# Barrier parameters from thermally averaged transmission

## Statement

The model treats the abstraction OH + H₂ → H₂O + H in a hydrogen–oxygen process gas as motion along one separable coordinate. Its premises are:

- Reactants are in thermal equilibrium, and the zero of $E$, the energy along the coordinate, is the reactant asymptote. The product asymptote is not higher.
- Transverse states are conserved, and their energies do not change along the coordinate.
- The barrier height is $V_0>0$. The transmission probability is assumed to have the parabolic-barrier form, with $w=\hbar\omega>0$ and $\omega$ the magnitude of the imaginary barrier frequency:

$$P(E)=\frac{1}{1+e^{2\pi(V_0-E)/w}},\qquad E>0.$$

With $\beta=1/k_BT$, the transmission coefficient $\kappa=k/k_{\rm TST}$ is

$$\kappa=\beta e^{\beta V_0}\int_0^\infty P(E)e^{-\beta E}dE
=P(0^+)e^{\beta V_0}+\int_0^\infty\frac{dP}{dE}e^{-\beta(E-V_0)}dE .$$

The transmitted fraction of the incident one-way thermal flux is $Y=\kappa e^{-\beta V_0}$. For $u=\beta w<2\pi$, extending the first integral to $-\infty$ gives

$$\kappa\simeq\frac{u/2}{\sin(u/2)}\equiv e^{f(u)} .$$

Let $\theta_i=k_BT_i$, $u_i=w/\theta_i$ and $T_1<T_2$. Two values of $Y$ then determine both parameters:

$$\theta_1f(u_1)-\theta_2f(u_2)=D,\qquad D=\theta_1\ln Y_1-\theta_2\ln Y_2,$$

$$V_0=\theta_1\,[f(u_1)-\ln Y_1].$$

For $D>0$ the first equation has one root in $0<w<2\pi\theta_1$.

Small errors $\epsilon_i$ in $\ln Y_i$ carry through as

$$\delta w=\frac{\theta_1\epsilon_1-\theta_2\epsilon_2}{g_1-g_2},\qquad
\delta V_0=\frac{g_2\theta_1\epsilon_1-g_1\theta_2\epsilon_2}{g_1-g_2},$$

where $g_i=f'(u_i)=1/u_i-\tfrac12\cot(u_i/2)$.

## Problem

The following values were made for this exercise and rounded to three significant figures. Each $\ln Y$ has an independent standard error $\sigma$ = 0.02.

| $T$ / K | $Y$ |
|---|---|
| 300 | 7.72 × 10⁻⁵ |
| 400 | 7.11 × 10⁻⁴ |
| 500 | 2.83 × 10⁻³ |

Infer $w$ and $V_0$ from the first and last rows, and test the result on the middle row.

## Solution

The data give $D$ = 8.01 meV. The root and the barrier height are

- $w$ = 97.2 meV, with standard error 4.6 meV;
- $V_0$ = 262 meV, with standard error 1.7 meV.

The correlation coefficient of the two errors is 0.97. The relative error of $w$ exceeds $\sigma$, while that of $V_0$ is below it.

At 300 K the inferred transmission coefficient is $\kappa$ = 1.97, with a standard error of 0.075 in $\ln\kappa$. At 400 K the parameters predict $Y$ = 7.07 × 10⁻⁴. The logarithm of the tabulated value differs from that of the prediction by 0.0063 in magnitude, which is less than $\sigma$.

The barrier height $V_0$ that reproduces each tabulated $Y$ is plotted against $w$, with $T$ and $Y$ held fixed along each curve. The curves for 300 K and 500 K cross at the inferred parameters, and the curve for 400 K, which was not used in the inference, passes close to this crossing. All three curves rise, so on each of them a larger $w$ requires a higher barrier.

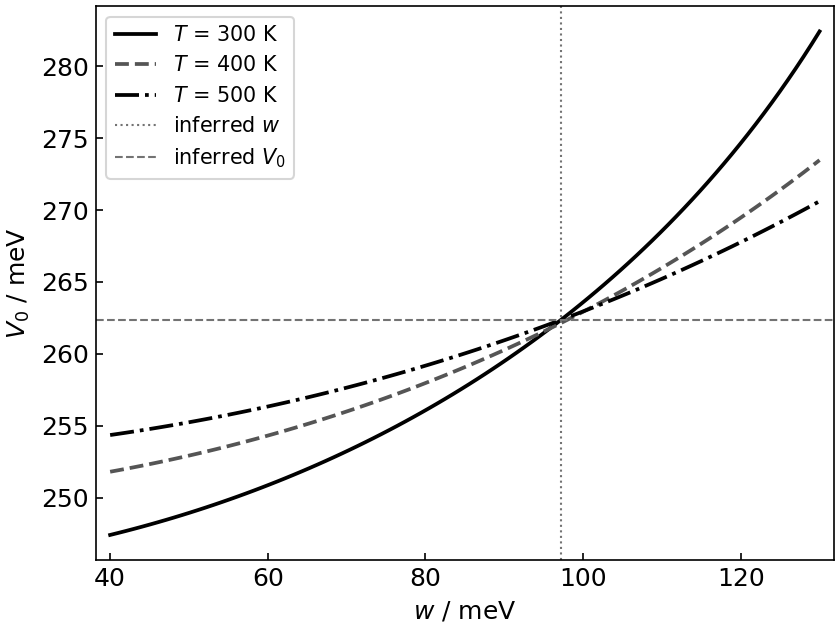

## Proofs

**Boltzmann average.** Let $Q$ be the reactant partition function per unit length along the coordinate. The transmitted flux per unit reactant density is

$$k=\frac{1}{hQ}\int_0^\infty P\,e^{-\beta p^2/2m}\,v\,dp
=\frac{1}{hQ}\int_0^\infty P(E)e^{-\beta E}dE,$$

because $v\,dp=dE$. The mass therefore drops out of the flux measure; it can still affect $P$ through $w$. Setting $P=1$ gives the incident flux $1/(\beta hQ)$. A unit step at $V_0$ gives $k_{\rm TST}=e^{-\beta V_0}/(\beta hQ)$, hence $\kappa=1$ for the step. Division by these two fluxes yields $Y$ and $\kappa$. Integration by parts yields the derivative form, including its boundary term at $E=0$.

**Closed form.** Put $s=u/2\pi$, with $0<s<1$. In the extended integral the boundary terms vanish, and $e^{2\pi(E-V_0)/w}=P/(1-P)$. Taking $P$ as the variable gives

$$\int_0^1P^{-s}(1-P)^s\,dP=\Gamma(1-s)\Gamma(1+s)=\frac{\pi s}{\sin\pi s},$$

which is the stated result, since $\pi s=u/2$.

**Extension of the integral.** For $E<0$ the extended $P$ is less than $e^{-2\pi(V_0-E)/w}$. The added part of $\kappa$ is therefore less than

$$t=\frac{u}{2\pi-u}\,e^{-(2\pi-u)V_0/w}.$$

At the inferred parameters, $t$ divided by the closed form is 8.3 × 10⁻⁴ at 300 K, 5.0 × 10⁻⁵ at 400 K and 8.5 × 10⁻⁶ at 500 K. Each ratio is below $\sigma/10$.

**One root.** Since $\ln Y_i=f(u_i)-V_0/\theta_i$, multiplication by $\theta_i$ and subtraction eliminate $V_0$. The left side of the equation for $w$ has derivative $g_1-g_2$. Moreover,

$$f''(u)=\frac{1}{4\sin^2(u/2)}-\frac1{u^2}>0,\qquad 0<u<2\pi,$$

because $0<\sin(u/2)<u/2$. As $u_1>u_2$, the derivative is positive. The left side rises from 0 as $w\to0$ to infinity as $w\to2\pi\theta_1$, so it meets each $D>0$ once.

**Errors.** Differentiating the equation for $w$ gives $(g_1-g_2)\,\delta w=\theta_1\epsilon_1-\theta_2\epsilon_2$. Differentiating $V_0$ gives $\delta V_0=g_1\delta w-\theta_1\epsilon_1$, and substituting $\delta w$ gives the stated form. For independent errors of equal standard deviation $\sigma$,

$$\sigma_w=\frac{\sigma\sqrt{\theta_1^2+\theta_2^2}}{g_1-g_2},\qquad
\sigma_{V_0}=\frac{\sigma\sqrt{g_2^2\theta_1^2+g_1^2\theta_2^2}}{g_1-g_2},$$

$$\operatorname{cov}(w,V_0)=\frac{\sigma^2(g_2\theta_1^2+g_1\theta_2^2)}{(g_1-g_2)^2}.$$

The covariance divided by $\sigma_w\sigma_{V_0}$ is the correlation coefficient. At fixed temperature $\delta\ln\kappa=g_1\delta w/\theta_1$, which gives the standard error of $\ln\kappa$ at $T_1$.